\section*{Etched depth through an exponentially decaying implant-damage profile}

\subsection*{1. System and premises}

A flat silicon nitride film, implanted with phosphorus through its top surface, is etched in HF. A second film of the same nitride, without implant, is the reference. Both enter the bath at time $t=0$.

Conventions: $z$ is the depth below the original surface, positive into the film. The symbol $z(t)$ also denotes the position of the etch front, with $z(0)=0$. Rates are positive when material is removed. The logarithm $\ln$ is natural.

Premises:
\begin{enumerate}
\item The front stays flat and moves along $z$. The problem is one-dimensional.
\item Bath composition and temperature are constant. The removal rate at any instant depends on the nitride at the front and on nothing else.
\item The damage density is fixed in the film during the etch and decays from the surface,
\begin{equation}
D(z)=D_0\,e^{-z/L},\qquad D_0>0,\quad L>0 .
\label{damage}
\end{equation}
\item The fractional increase of the etch rate is proportional to the local damage density, with constant $\kappa>0$.
\item The undamaged nitride etches at the constant rate $R_0>0$.
\item The front has not reached the bottom of the film: $z\le h$, with $h$ the film thickness.
\end{enumerate}

Premises 3 to 5 give the local rate
\begin{equation}
R(z)=R_0\left[1+\kappa D(z)\right]=R_0\left[1+A\,e^{-z/L}\right],\qquad A=\kappa D_0>0 .
\label{rate}
\end{equation}
At the original surface the rate is $R_0(1+A)$. So $A$ is the fractional rate increase there, and $L$ is the depth over which the increase falls by a factor $e$.

\subsection*{2. Equation of motion}

By premise 2 the front moves with the rate of the material it meets:
\begin{equation}
\frac{dz}{dt}=R(z)=R_0\left[1+A\,e^{-z/L}\right],\qquad z(0)=0 .
\label{ode}
\end{equation}
Time does not appear explicitly on the right, because the damage and the bath do not change.

Measure depth in units of $L$ and time in units of $L/R_0$:
\begin{equation}
\zeta=\frac{z}{L},\qquad \tau=\frac{R_0t}{L} .
\label{scaled}
\end{equation}
Then $d\zeta/d\tau=(1/R_0)\,dz/dt$, and
\begin{equation}
\frac{d\zeta}{d\tau}=1+A\,e^{-\zeta},\qquad \zeta(0)=0 .
\label{scaledode}
\end{equation}
One parameter, $A$, is left. Two films with equal $A$ follow the same curve $\zeta(\tau)$, whatever their $L$ and $R_0$.

\subsection*{3. Time to reach a given depth}

The right side of (\ref{scaledode}) is at least 1 for $\zeta\ge0$, so division by it is allowed. Define
\begin{equation}
G(\zeta)=\int_0^{\zeta}\frac{d\zeta'}{1+A\,e^{-\zeta'}} .
\label{G}
\end{equation}
Along a solution the chain rule gives
\begin{equation}
\frac{d}{d\tau}G(\zeta(\tau))=\frac{1}{1+A\,e^{-\zeta}}\,\frac{d\zeta}{d\tau}=1 .
\label{chain}
\end{equation}
Since $G(0)=0$ and $\zeta(0)=0$, integration over time gives $G(\zeta(\tau))=\tau$. The scaled time to depth $\zeta$ is therefore the integral (\ref{G}).

To evaluate it, multiply numerator and denominator by $e^{\zeta'}$ and substitute $u=e^{\zeta'}$, $du=e^{\zeta'}d\zeta'$. The limits $0$ and $\zeta$ become $1$ and $e^{\zeta}$:
\begin{equation}
\tau=\int_0^{\zeta}\frac{e^{\zeta'}\,d\zeta'}{e^{\zeta'}+A}
=\int_1^{e^{\zeta}}\frac{du}{u+A}
=\ln\frac{e^{\zeta}+A}{1+A} .
\label{tau}
\end{equation}
Both $e^\zeta+A$ and $1+A$ are positive, so the logarithm is real. With units restored,
\begin{equation}
t(z)=\frac{L}{R_0}\,\ln\frac{e^{z/L}+A}{1+A} .
\label{time}
\end{equation}

Checks:
\begin{itemize}
\item At $z=0$ the argument of the logarithm is 1, and $t=0$.
\item For $A\to0$ the argument tends to $e^{z/L}$, and $t\to z/R_0$, the time for undamaged nitride.
\item Differentiation gives
\begin{equation}
\frac{dt}{dz}=\frac{1}{R_0}\,\frac{e^{z/L}}{e^{z/L}+A}=\frac{1}{R_0\left[1+A\,e^{-z/L}\right]}=\frac{1}{R(z)} ,
\label{slope}
\end{equation}
as (\ref{ode}) requires.
\end{itemize}

\subsection*{4. Depth reached in a given time}

By (\ref{slope}) $t(z)$ is strictly increasing, so it has a unique inverse. Exponentiate (\ref{tau}):
\begin{equation}
e^{\zeta}+A=(1+A)\,e^{\tau}\quad\Rightarrow\quad e^{\zeta}=(1+A)\,e^{\tau}-A .
\label{exponent}
\end{equation}
For $\tau\ge0$ the right side is at least $(1+A)-A=1$, so its logarithm exists and is not negative:
\begin{equation}
z(t)=L\,\ln\left[(1+A)\,e^{R_0t/L}-A\right] .
\label{depth}
\end{equation}

The rate as a function of time follows when $e^{-\zeta}$ from (\ref{exponent}) is put into (\ref{rate}):
\begin{equation}
\frac{dz}{dt}=R_0\left[1+\frac{A}{(1+A)e^{\tau}-A}\right]
=\frac{R_0(1+A)}{1+A-A\,e^{-\tau}} .
\label{ratetime}
\end{equation}
The denominator grows from 1 at $\tau=0$ towards $1+A$. The rate therefore falls steadily from $R_0(1+A)$ towards $R_0$, and the curve $z(t)$ is concave.

\subsection*{5. Extra depth and its limit}

The reference film has lost the depth $R_0t$ at time $t$. Define the extra depth, or lead, of the implanted film at equal time:
\begin{equation}
\Delta(t)=z(t)-R_0t .
\label{leaddef}
\end{equation}
Write $R_0t=L\ln e^{\tau}$ and subtract it from (\ref{depth}):
\begin{equation}
\Delta(t)=L\,\ln\frac{(1+A)e^{\tau}-A}{e^{\tau}}
=L\,\ln\left[1+A-A\,e^{-R_0t/L}\right] .
\label{leadtime}
\end{equation}
The lead starts at $L\ln1=0$. The bracket increases with time, and so does the lead. For $R_0t/L\to\infty$ the exponential vanishes, and continuity of the logarithm gives
\begin{equation}
\Delta_\infty=\lim_{t\to\infty}\Delta(t)=L\,\ln(1+A) .
\label{limit}
\end{equation}
This limit refers to a film thick enough that the front stays inside it. The lead is not lost later: once the front moves through nitride with vanishing damage, both films etch at $R_0$ and their depth difference stays constant.

The same lead as a function of the depth $z$ of the implanted film follows from (\ref{time}):
\begin{equation}
\Delta=z-L\ln\frac{e^{z/L}+A}{1+A}
=L\ln(1+A)-L\ln\left[1+A\,e^{-z/L}\right] .
\label{leaddepth}
\end{equation}
The last step uses $e^{z/L}+A=e^{z/L}(1+A\,e^{-z/L})$, whose first factor cancels the term $z$. The second logarithm in (\ref{leaddepth}) is the part of the lead that is still to be gained.

Since $\ln(1+x)<x$ for $x>0$, this missing part is bounded:
\begin{equation}
0<\Delta_\infty-\Delta<A\,L\,e^{-z/L} .
\label{missing}
\end{equation}
The missing part is smaller than a length that decays with depth like the damage.

\subsection*{6. Why the lead is not the area under the rate profile}

While the front crosses a slice $dz$, the time spent is $dz/R(z)$. The reference loses $R_0\,dz/R(z)$ in that time. The slice adds the difference to the lead:
\begin{equation}
d\Delta=\left[1-\frac{R_0}{R(z)}\right]dz=\frac{A\,e^{-z/L}}{1+A\,e^{-z/L}}\,dz .
\label{slice}
\end{equation}
Integration from $0$ to $\infty$, with $v=A\,e^{-z/L}$ and $dz=-L\,dv/v$, returns
\begin{equation}
\Delta_\infty=L\int_0^{A}\frac{dv}{1+v}=L\ln(1+A) .
\label{sliceint}
\end{equation}
This derivation does not use $z(t)$ and confirms (\ref{limit}).

The area under the fractional rate increase is a different length,
\begin{equation}
\int_0^\infty A\,e^{-z/L}\,dz=A\,L ,
\label{area}
\end{equation}
and it exceeds $\Delta_\infty$ because $\ln(1+A)<A$. The denominator in (\ref{slice}) makes the difference: where the nitride etches faster, the front spends less time, and the faster rate acts for a shorter period. For $A\to0$ the ratio $\ln(1+A)/A$ tends to 1 and the two lengths agree to first order in $A$.

The same effect appears in the mean rate. By the Cauchy--Schwarz inequality,
\begin{equation}
z^2=\left(\int_0^z\sqrt{R}\,\frac{1}{\sqrt{R}}\,dz'\right)^2<\int_0^zR\,dz'\int_0^z\frac{dz'}{R} ,
\label{cs}
\end{equation}
strictly for $z>0$, because $R$ is not constant. The last integral is $t(z)$. With the depth-averaged rate
\begin{equation}
\bar R(z)=\frac1z\int_0^zR\,dz'=R_0\left[1+\frac{A\,L}{z}\left(1-e^{-z/L}\right)\right]
\label{mean}
\end{equation}
the inequality reads $t(z)>z/\bar R(z)$. An etch time computed from the depth-averaged rate is too short.

\subsection*{7. Early and late straight lines}

\textit{Early.} Differentiate (\ref{scaledode}) once more: $d^2\zeta/d\tau^2=-A\,e^{-\zeta}\,d\zeta/d\tau$. At $\tau=0$ the first derivative is $1+A$ and the second is $-A(1+A)$. Taylor's theorem gives
\begin{equation}
\zeta=(1+A)\,\tau-\frac{A(1+A)}{2}\,\tau^2+O(\tau^3) .
\label{early}
\end{equation}
The second term divided by the first has the magnitude $A\tau/2$. The initial tangent is $z=R_0(1+A)t$.

\textit{Late.} By (\ref{limit}) the curve approaches the line
\begin{equation}
z=R_0t+L\ln(1+A) .
\label{late}
\end{equation}
Its slope is the undamaged rate and its intercept at $t=0$ is the lasting lead.

The curve lies below both lines for $t>0$: below the tangent because it is concave, and below the late line because $\Delta(t)<\Delta_\infty$. The lines cross where $R_0(1+A)t=R_0t+\Delta_\infty$, that is at
\begin{equation}
t_\times=\frac{L}{R_0}\,\frac{\ln(1+A)}{A} .
\label{cross}
\end{equation}

The two lines determine the model parameters. Let $S_0$ be the initial slope, $S_\infty$ the late slope and $b$ the intercept of the late line. Then
\begin{equation}
R_0=S_\infty,\qquad A=\frac{S_0}{S_\infty}-1,\qquad L=\frac{b}{\ln(S_0/S_\infty)} .
\label{extract}
\end{equation}
The first two relations restate the slopes. The third is $b=L\ln(1+A)$ solved for $L$.

\subsection*{8. Depth and time for a chosen fraction of the lead}

Let $0<f<1$ and require $\Delta=f\,\Delta_\infty$. In (\ref{leaddepth}) this means
\begin{equation}
\ln\left[1+A\,e^{-z_f/L}\right]=(1-f)\ln(1+A) .
\label{fraccond}
\end{equation}
Exponentiate and solve for $z_f$:
\begin{equation}
z_f=L\,\ln\frac{A}{(1+A)^{1-f}-1} .
\label{zf}
\end{equation}
The denominator lies between 0 and $A$, so $z_f$ is positive. From (\ref{leadtime}) the condition is $1+A-A\,e^{-\tau_f}=(1+A)^f$, and the time is
\begin{equation}
t_f=\frac{L}{R_0}\,\ln\frac{A}{1+A-(1+A)^f} .
\label{tf}
\end{equation}
Both expressions grow without bound for $f\to1$: the full lead is a limit and is not reached at finite depth.

\subsection*{9. Dependence on damage and time saved}

Multiply the surface damage $D_0$ by a factor $q>1$ at fixed $L$ and $\kappa$. Then $A$ becomes $qA$, and the lasting lead grows by
\begin{equation}
L\ln\frac{1+qA}{1+A}=L\ln\left[q-\frac{q-1}{1+A}\right]<L\ln q .
\label{double}
\end{equation}
For $A\to\infty$ each multiplication by $q$ adds a length that tends to $L\ln q$. The lead grows logarithmically with strong damage, whereas it is proportional to $L$ at fixed $A$.

For small changes of the parameters, the differential of (\ref{limit}) divided by $\Delta_\infty$ is
\begin{equation}
\frac{d\Delta_\infty}{\Delta_\infty}=\frac{dL}{L}+s\,\frac{dA}{A},\qquad s=\frac{A}{(1+A)\ln(1+A)} .
\label{sens}
\end{equation}
The function $\ln(1+A)-A/(1+A)$ vanishes at $A=0$ and has the derivative $A/(1+A)^2>0$. It is therefore positive for $A>0$, and $s<1$. A given small relative change of $A$ shifts the lead less than the same relative change of $L$.

At equal depth the comparison is one of times. The reference needs $z/R_0$, and the implanted film needs $t(z)$. The time saved is
\begin{equation}
\frac{z}{R_0}-t(z)=\frac{z-R_0t(z)}{R_0}=\frac{\Delta}{R_0} ,
\label{saved}
\end{equation}
with $\Delta$ taken from (\ref{leaddepth}) at that depth. Its limit for a thick film is $(L/R_0)\ln(1+A)$. For a film of thickness $h$, the time to clear it is $t(h)$, and the time saved follows from (\ref{saved}) at $z=h$.

\subsection*{10. Numerical illustration}

Take a model phosphorus-implanted silicon nitride film of thickness $h=$ 120 nm in HF. The assumed parameters are $R_0=$ 0.02 nm/s, $A=$ 2 and $L=$ 20 nm. The results belong to this model film.

\textit{Fixed time.} After 1800 s the scaled time is $\tau=$ 1.80. Equation (\ref{depth}) gives an etched depth of 55.6 nm. The reference has lost 36 nm, so the lead is 19.6 nm. The limit (\ref{limit}) is $\Delta_\infty=$ 22.0 nm, and the fraction reached is 0.894. The area (\ref{area}) would give 40 nm instead of this limit.

Etch time $t$ runs from 0 to 1800 s in the plot of the etched depth, with $R_0=$ 0.02 nm/s, $A=$ 2 and $L=$ 20 nm held fixed. The depth of the implanted film leaves the initial tangent and approaches the late line from below, which runs parallel to the line of the reference film at the distance $\Delta_\infty$.

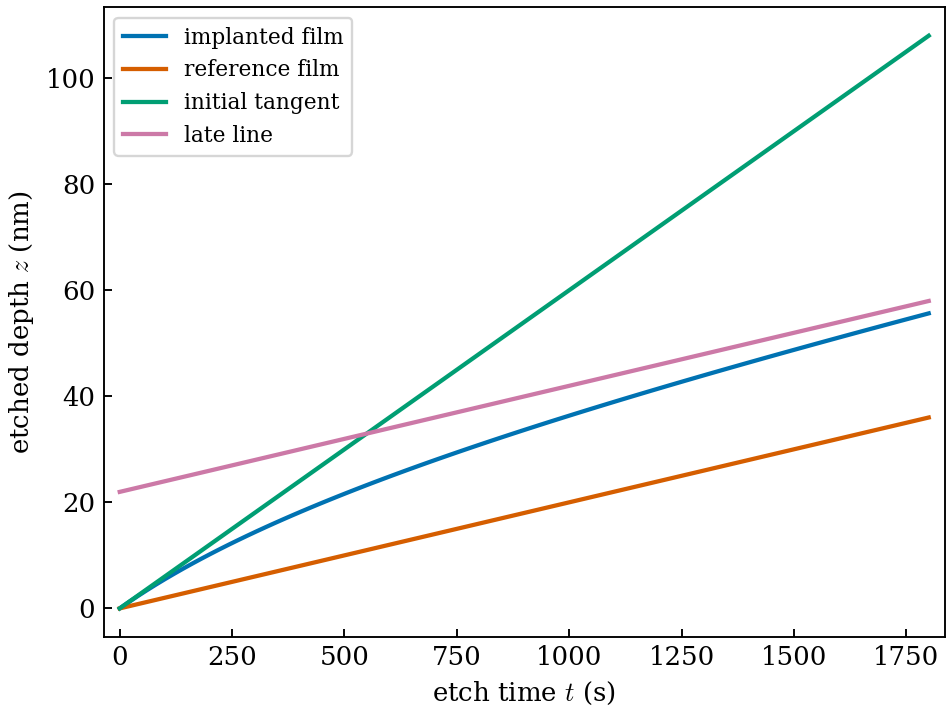

\textit{Fixed depth.} To remove 60 nm, equation (\ref{time}) requires 1996 s. The reference needs 3000 s, and the time saved is 1004 s. The depth-averaged rate (\ref{mean}) would predict 1837 s, which is too short, as (\ref{cs}) demands.

\textit{Approach to the limit.} The fraction $f=$ 0.95 of the lasting lead is reached at the depth $z_f=$ 71.3 nm, after $t_f=$ 2524 s. This depth lies inside the film.

\textit{Clearing the film.} The front reaches the bottom after 4906 s, against 6000 s for the reference. The lead at that moment is 21.87 nm, compared with the limit of 21.97 nm.